EXCHANGE-BIAS AMPLIFICATION IN A RIGID SYNTHETIC ANTIFERROMAGNET

1. Model and result

Consider a model of the reference stack IrMn/CoFe/Ru/CoFe in a read sensor. Layer 1 is the CoFe layer biased by the IrMn, and layer 2 is the CoFe layer beyond the Ru. Each layer is uniformly magnetised in the film plane at the ends of a hysteresis loop. Its moment per area is mᵢ = Mᵢtᵢ, the product of magnetisation and thickness, in amperes.

The applied field H lies along the bias axis and is positive in the direction that the IrMn favours for layer 1. The angles θ₁ and θ₂ are measured from that direction. All energies are per area, and the equations are in SI units. Three energies define the interactions:

bias: −J_b cos θ₁, with J_b > 0
coupling through Ru: +J cos(θ₁ − θ₂), with J > 0
Zeeman: −μ₀H(m₁ cos θ₁ + m₂ cos θ₂)

The coupling energy is lowest, −J, when the moments are antiparallel. There are two antiparallel states on the axis:

State A: θ₁ = 0, θ₂ = π, net moment +Δ
State B: θ₁ = π, θ₂ = 0, net moment −Δ

Here Δ = m₁ − m₂, which may have either sign but is not zero. The rigid limit means J → ∞ with every other parameter fixed.

The result to be derived is the field at the centre of the loop between A and B:

H_s = −J_b/(μ₀Δ), |H_s| = J_b/(μ₀|m₁ − m₂|).

Layer 1 alone has its loop centre at −J_b/(μ₀m₁). The ratio of the magnitudes is the gain

G = m₁/|m₁ − m₂|.

The gain exceeds 1 when |m₁ − m₂| < m₁, that is, when 0 < m₂ < 2m₁. For m₁ > m₂ the shift has the same sign as that of layer 1 alone. For m₂ > m₁ it has the opposite sign, because the net moment then points against the moment of layer 1.

2. First derivation: torques and loss of stability

This route follows both angles at finite J and takes the rigid limit at the end. Give each layer a uniaxial anisotropy energy (kᵢ/2) sin²θᵢ with kᵢ > 0, and write k = k₁ + k₂. Define the two axial drives

b₁ = J_b + μ₀m₁H, b₂ = μ₀m₂H.

The torque on each layer, per area and positive toward increasing angle, is minus the derivative of the energy:

T₁ = −b₁ sin θ₁ − k₁ sin θ₁ cos θ₁ + J sin(θ₁ − θ₂)
T₂ = −b₂ sin θ₂ − k₂ sin θ₂ cos θ₂ − J sin(θ₁ − θ₂)

Both torques vanish in A and in B. To find when these states are stable, displace the angles by small amounts u₁ and u₂. Let s = +1 for A and s = −1 for B. To first order,

T₁ = −(J + k₁ + s b₁)u₁ + J u₂
T₂ = J u₁ − (J + k₂ − s b₂)u₂.

The restoring stiffness is therefore the symmetric matrix with diagonal elements J + k₁ + s b₁ and J + k₂ − s b₂, and off-diagonal elements −J. A state is stable when this matrix has two positive eigenvalues, which requires a positive trace and a positive determinant. The determinant is

D_s = (J + k₁ + s b₁)(J + k₂ − s b₂) − J²
= J[k + s(b₁ − b₂)] + (k₁ + s b₁)(k₂ − s b₂).

The terms in J² have cancelled. On any bounded range of H, division by J and the limit J → ∞ give

D_s/J → k + s(b₁ − b₂).

The trace, 2J + k + s(b₁ − b₂), is positive in the same limit. The difference of the drives is

f = b₁ − b₂ = J_b + μ₀ΔH.

State A thus loses stability at f = −k, and state B at f = +k.

It remains to show that the composite then reverses. Add the two torques, so that the coupling torques cancel, and insert the rigid relation θ₁ = θ, θ₂ = θ + π:

T₁ + T₂ = −sin θ (f + k cos θ).

For f < −k the bracket is negative at every θ. A small displacement from θ = 0 therefore grows until θ reaches ±π, which is state B. For f > k the bracket is positive at every θ, and a small displacement from B grows until the composite reaches A.

The two switching fields follow from the thresholds of f:

A to B: H_AB = −(J_b + k)/(μ₀Δ)
B to A: H_BA = −(J_b − k)/(μ₀Δ)

Their midpoint is

(H_AB + H_BA)/2 = −J_b/(μ₀Δ) = H_s,

and half their separation has magnitude k/(μ₀|Δ|). The anisotropy sets the width and cancels from the centre.

For layer 1 alone, the torque is −sin θ₁ (J_b + μ₀m₁H + k₁ cos θ₁). The same threshold argument gives the centre −J_b/(μ₀m₁). Division of the two centres gives the magnitude G. This completes the first derivation.

3. Second derivation: work and dissipation in a cycle

This route uses the end states and the work done by the field. It needs no torque equation and no switching threshold.

Hold the temperature fixed. Let F be the free energy per area without the Zeeman term. In states A and B the coupling contribution is the same, because the moments are antiparallel in both. Let every contribution other than the bias also be unchanged when both moments are reversed. The bias energy rises from −J_b to +J_b between A and B, so

F_B − F_A = 2J_b.

Let M be the net moment per area along the axis. The field does work μ₀∫H dM per area. On the branch from A to B, M goes from Δ to −Δ. Define the mean reversal field of that branch by

H_AB = −(1/(2Δ)) ∫ H dM, taken from A to B.

If the reversal is one jump, this is the field of the jump. If it is spread over several fields, it is their average weighted by the change in moment. For the return branch, M goes from −Δ to Δ, and

H_BA = (1/(2Δ)) ∫ H dM, taken from B to A.

At constant temperature the work supplied equals the rise in free energy plus the dissipated work Q, with Q ≥ 0 by the second law. The two branches give

−2μ₀Δ H_AB = 2J_b + Q_AB
2μ₀Δ H_BA = −2J_b + Q_BA.

Subtract the second equation from the first and divide by −4μ₀Δ:

(H_AB + H_BA)/2 = −J_b/(μ₀Δ) − (Q_AB − Q_BA)/(4μ₀Δ).

The centre is H_s when the two branches dissipate equal work.

In the rigid composite this equality follows from a mirror symmetry. Its energy is −f cos θ plus an anisotropy energy that is unchanged under θ → π − θ. Replacing θ by π − θ and f by −f leaves the total energy unchanged and exchanges A with B. If the sweep is symmetric about f = 0 and the damping has the same symmetry, each branch is the mirror image of the other, so Q_AB = Q_BA. Hence

(H_AB + H_BA)/2 = −J_b/(μ₀Δ).

For layer 1 alone the end moments are ±m₁, while the free-energy difference is still 2J_b. The same balance, with equal dissipation, gives −J_b/(μ₀m₁). The gain is again m₁/|m₁ − m₂|.

This argument gives the amplification a direct meaning. The cost of reversing the biased layer is 2J_b with or without layer 2. The field must pay that cost through a change of moment 2|Δ| in place of 2m₁.

4. What each route assumes

Both routes assume that the IrMn returns the same J_b on each branch, that the field is along the bias axis, and that the end states of the loop are antiparallel. Both take J_b to be the same with layer 2 present or absent.

The first route further assumes:
– uniform rotation of each layer in the film plane;
– a cosine bias energy and the stated uniaxial anisotropy, with its axis along the bias;
– switching at the loss of local stability, without thermal activation;
– J → ∞ at fixed k > 0 and on a bounded field range.

The second route further assumes:
– constant temperature and a free-energy difference 2J_b between the end states;
– equal dissipated work on the two branches.

The second route leaves open how the moment reverses between its end states. The mirror symmetry is one sufficient reason for equal dissipation; a reversible path, with Q = 0 on both branches, is another. The first route needs more detail and returns more: the individual switching fields and, at finite J, the onset of canting.

5. Where canting begins

At H = H_s the two drives are equal, since f = 0. Their common value is

β = μ₀m₂H_s = −J_b m₂/Δ.

The composite feels no net drive, but each layer feels β. Both layers are pulled toward the same direction, against the antiparallel coupling. The finite-J determinant becomes

D_s = Jk + k₁k₂ + sβ(k₂ − k₁) − β².

Both antiparallel states are stable at the centre when D₊ and D₋ are positive, or

β² + |k₁ − k₂||β| < Jk + k₁k₂.

Solving the quadratic for its positive root gives the condition |β| < β_c, with

β_c = ½[√(k² + 4Jk) − |k₁ − k₂|].

For m₁ > m₂, m₂/Δ = G − 1, so |β| = (G − 1)J_b. The gain at which an antiparallel state first becomes unstable at the loop centre is then

G_c = 1 + β_c/J_b.

For m₂ > m₁, |β| = (G + 1)J_b and the corresponding gain is β_c/J_b − 1. As m₂ approaches m₁ at finite J, |β| grows without bound and passes β_c. The divergence of G is thus cut off as a property of a rigid loop.

The limit of zero anisotropy shows what canting does to the shift. With k₁ = k₂ = 0 and β ≠ 0, D_s = −β² at the centre, so both antiparallel states are unstable there for every finite J. They are both unstable throughout the interval where

b₁b₂ > J|b₁ − b₂|.

If |b₁ + b₂| < 2J there, the two parallel states are also unstable, because their stiffness traces are ±(b₁ + b₂) − 2J. The energy is continuous and periodic in the angles, so it has a minimum, which must be canted. Torque balance with non-zero sines reads

b₁ sin θ₁ = J sin(θ₁ − θ₂) = −b₂ sin θ₂.

Expanding the middle sine and eliminating sin θ₂ gives

cos θ₂ = b₁/J − (b₁/b₂) cos θ₁.

Squaring the relation between the outer sines then gives

cos θ₁ = J/(2b₂) − Jb₂/(2b₁²) + b₂/(2J).

At J(b₁ − b₂) = b₁b₂ these cosines are 1 and −1, which is state A. At J(b₁ − b₂) = −b₁b₂ they are −1 and 1, which is state B. The canted state joins A to B continuously, and a slow sweep along it dissipates no work. The second derivation then applies with Q = 0 on both branches: the mean reversal field is still H_s. In this limit canting replaces the square loop by a gradual reversal and leaves its moment-weighted centre in place.

6. A model stack

The following parameters are all assumed, so the results belong to the model. Both CoFe layers have magnetisation 1.4 × 10⁶ A/m; their thicknesses are 3 nm for layer 1 and 2 nm for layer 2. The bias energy is J_b = 4 × 10⁻⁵ J/m², the coupling is J = 2 × 10⁻³ J/m², and each layer has k₁ = k₂ = 5 × 10⁻⁶ J/m².

The moments per area are m₁ = 0.00420 A and m₂ = 0.00280 A. Layer 1 alone has a shift of 7580 A/m. The rigid composite has a shift of 2.27 × 10⁴ A/m, a gain of 3. Its half-width is 5680 A/m.

The drive on each layer at the centre is |β| = 8.00 × 10⁻⁵ J/m², below β_c = 1.42 × 10⁻⁴ J/m². Both antiparallel states are therefore stable there. With J, J_b and the anisotropies held fixed, the gain at the onset of canting is G_c = 4.54.

The shift of the rigid composite is compared with that of layer 1 alone as t₂ varies below t₁, with t₁ = 3 nm and the magnetisation, J_b, J and the anisotropies held at the values above. The composite starts from the shift of layer 1 alone and rises ever more steeply as t₂ approaches t₁. Beyond the onset of canting at t₂ = 2.34 nm, the antiparallel states are no longer both stable at the loop centre, and the curve there describes only the rigid limit.

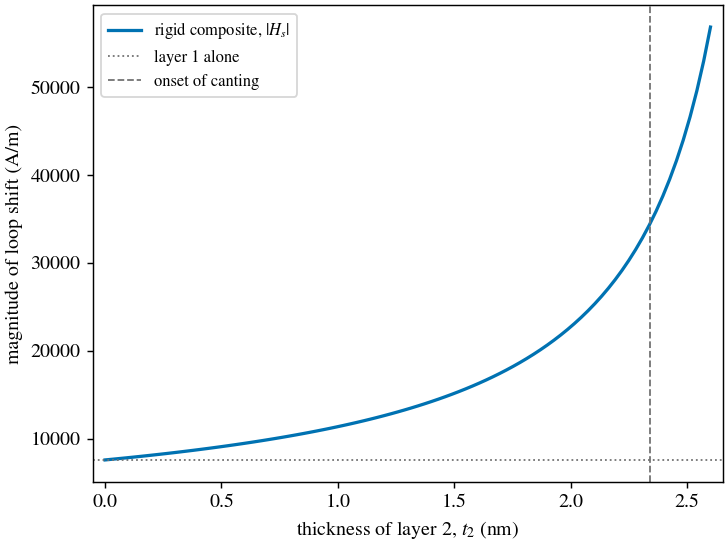

The effect of finite coupling on the stability limits follows from D_s = 0. The table gives the field at which each antiparallel state loses stability and the midpoint of these fields divided by H_s.

J (J/m²) | limit of A (A/m) | limit of B (A/m) | midpoint/H_s
2 × 10⁻³ | −2.59 × 10⁴ | −1.81 × 10⁴ | 0.9669
0.00800 | −2.77 × 10⁴ | −1.73 × 10⁴ | 0.9887
0.0320 | −2.82 × 10⁴ | −1.71 × 10⁴ | 0.9970
J → ∞ | −2.84 × 10⁴ | −1.71 × 10⁴ | 1

In these three rows the midpoint ratio rises toward 1 as J increases, in accord with the rigid limit.

If the anisotropies are set to zero at the first value of J, the composite is canted between −2.50 × 10⁴ A/m and −2.12 × 10⁴ A/m. Integration of H over the change in moment across this interval gives a mean reversal field of −2.27 × 10⁴ A/m, equal to H_s as the energy balance requires.